\textbf{Problem.} A model of SO$_2$ consists of three rigidly connected point masses in free classical rotation:
\begin{equation}
H=h\,(AJ_a^2+BJ_b^2+CJ_c^2),\qquad A>B>C .
\end{equation}
Here $\hbar\mathbf J$ is the angular momentum, $a,b,c$ are right-handed principal axes, and $A=h/(8\pi^2I_a)$, likewise $B$ and $C$. Take $J=|\mathbf J|=30$ as error-free. The following body-frame trajectory data are made for the exercise and carry independent standard errors:
\begin{itemize}
\item small-amplitude precession frequency about $a$: $\nu_a=(3070\pm20)$ GHz;
\item the same about $c$: $\nu_c=(530\pm3)$ GHz;
\item growth rate of small deviations from $b$: $\lambda=(3.29\pm0.03)$ ps$^{-1}$;
\item period of $\mathbf J(t)$ started at $J(\sin\theta,\cos\theta,0)$, with $0<\theta<\pi/2$: $T=(7.00\pm0.02)$ ps.
\end{itemize}
Infer $A$, $B$, $C$ and $\theta$ with their errors, keeping $\lambda$ as a check.

\textbf{1. Rates.} Put $p=A-B$, $q=B-C$, $s=A-C$. With angular velocity $\boldsymbol\Omega=4\pi(AJ_a,BJ_b,CJ_c)$, Euler's equations $\dot{\mathbf J}=\mathbf J\times\boldsymbol\Omega$ read
\begin{equation}\label{euler}
\dot J_a=-4\pi qJ_bJ_c,\quad \dot J_b=4\pi sJ_cJ_a,\quad \dot J_c=-4\pi pJ_aJ_b .
\end{equation}
Linearising gives $\ddot J_b=-(2\pi\nu_{a,c})^2J_b$ near $a$ or $c$, but $\ddot J_a=+\lambda^2J_a$ near $b$, where
\begin{equation}
\nu_a=2J\sqrt{ps},\quad \nu_c=2J\sqrt{qs},\quad \lambda=4\pi J\sqrt{pq}.
\end{equation}
The intermediate axis is therefore unstable.

\textbf{2. Constants.} Define $W=\sqrt{\nu_a^2+\nu_c^2}$, $x=\nu_a/W$, $y=\nu_c/W$. Since $p+q=s$,
\begin{equation}
s=\frac{W}{2J},\quad p=x^2s,\quad q=y^2s .
\end{equation}
A common shift of $A,B,C$ leaves \eqref{euler} unchanged, so another condition is needed. Three masses lie in a plane, hence $I_c=I_a+I_b$, or $1/C=1/A+1/B$. This is equivalent to $qs=C^2$, so
\begin{equation}
A=\frac{\nu_c+W}{2J},\quad B=\frac{\nu_c(1+y)}{2J},\quad C=\frac{\nu_c}{2J}.
\end{equation}
Differentiating, with $\delta W=x\,\delta\nu_a+y\,\delta\nu_c$,
\begin{equation}
\begin{aligned}
2J\,\delta A&=x\,\delta\nu_a+(1+y)\,\delta\nu_c,\\
2J\,\delta B&=-xy^2\,\delta\nu_a+(1+2y-y^3)\,\delta\nu_c,\\
2J\,\delta C&=\delta\nu_c .
\end{aligned}
\end{equation}
To first order, independent contributions add in quadrature. The model's constants are
\begin{equation}
\begin{aligned}
A&=(60.76\pm0.33)\ \mathrm{GHz},\\
B&=(10.34\pm0.07)\ \mathrm{GHz},\\
C&=(8.83\pm0.05)\ \mathrm{GHz}.
\end{aligned}
\end{equation}

\textbf{3. Check.} The two frequencies predict
\begin{equation}\label{pred}
\lambda=\frac{2\pi\nu_a\nu_c}{W},\qquad \delta\lambda=2\pi(y^3\,\delta\nu_a+x^3\,\delta\nu_c),
\end{equation}
that is $(3.282\pm0.018)$ ps$^{-1}$, which agrees with the datum within its error. Planarity does not enter \eqref{pred} and is not tested by it.

\textbf{4. Initial tilt.} The Jacobi functions of parameter $m$ obey $\mathrm{sn}'=\mathrm{cn}\,\mathrm{dn}$, $\mathrm{cn}'=-\mathrm{sn}\,\mathrm{dn}$, $\mathrm{dn}'=-m\,\mathrm{sn}\,\mathrm{cn}$. Substitution shows that \eqref{euler} and the initial condition are satisfied by
\begin{equation}
\begin{gathered}
\mathbf J=J\,(yg\,\mathrm{dn}\,u,\ \cos\theta\,\mathrm{sn}\,u,\ x\cos\theta\,\mathrm{cn}\,u),\quad u=\lambda gt+K(m),\\
g^2=1+\frac{p}{q}\sin^2\theta,\qquad m=\frac{\cos^2\theta}{g^2},
\end{gathered}
\end{equation}
where $K$ is the complete elliptic integral of the first kind. A quarter period of $\mathbf J$ advances $u$ by $K(m)$, so
\begin{equation}\label{period}
L\equiv\frac{\lambda T}{4}=\frac{K(m)}{g}.
\end{equation}
As $\theta$ increases, $g$ rises and $m$ falls, so the root is unique. For $\theta\ll y$, we have $g\simeq1$, $1-m\simeq\theta^2/y^2$ and $K\simeq\ln(4/\sqrt{1-m})$, giving
\begin{equation}
\frac{\theta}{4y}\simeq e^{-L}.
\end{equation}
With $\lambda$ from \eqref{pred}, logarithmic differentiation yields
\begin{equation}
\frac{\delta\theta}{\theta}=-(x^2+Ly^2)\frac{\delta\nu_a}{\nu_a}-x^2(L-1)\frac{\delta\nu_c}{\nu_c}-L\frac{\delta T}{T}.
\end{equation}
Thus $\theta=(0.125\pm0.004)^\circ$. Solving \eqref{period} numerically shifts this by less than a tenth of its error. Because the deviation from $b$ grows exponentially, the relative error of $T$ enters that of $\theta$ multiplied by $L=5.74$.

The initial tilt $\theta$ is varied on a logarithmic axis in the plot of the period, with $J=30$ and the inferred $A$, $B$, $C$ held fixed. The exact period from \eqref{period} follows the straight line $T=(4/\lambda)\ln(4y/\theta)$ and departs from it visibly only once $\theta$ is comparable with $y$, which corresponds to $9.7^\circ$. The datum $T=7.00$ ps meets the curve well inside the straight part, so the small-tilt formula suffices.

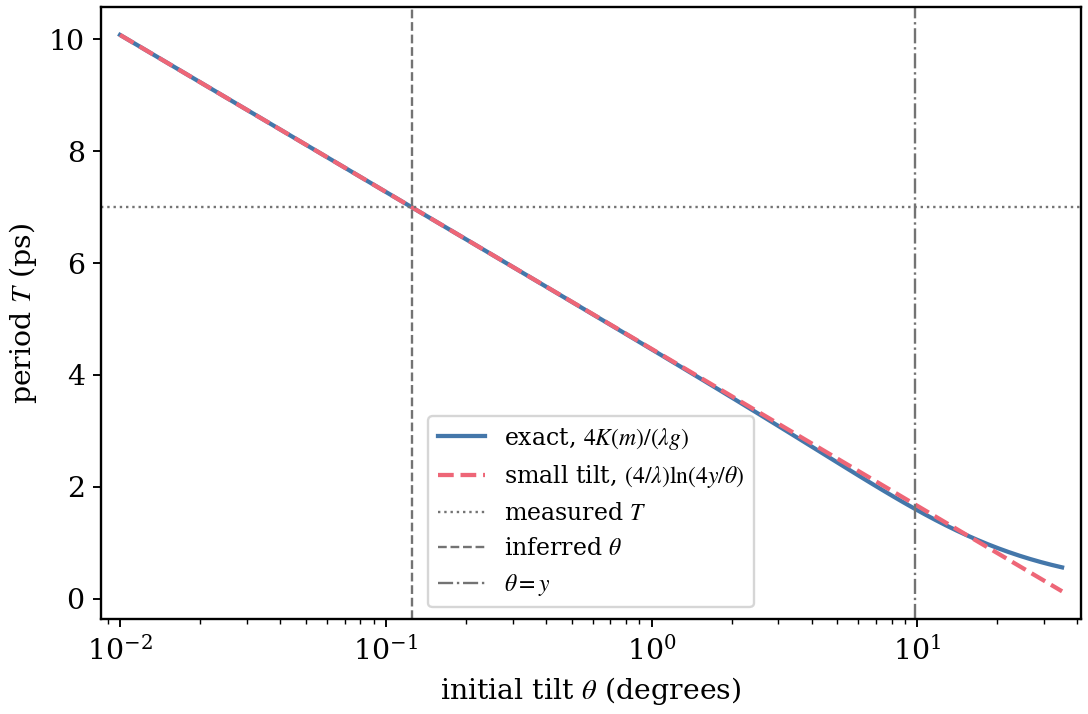

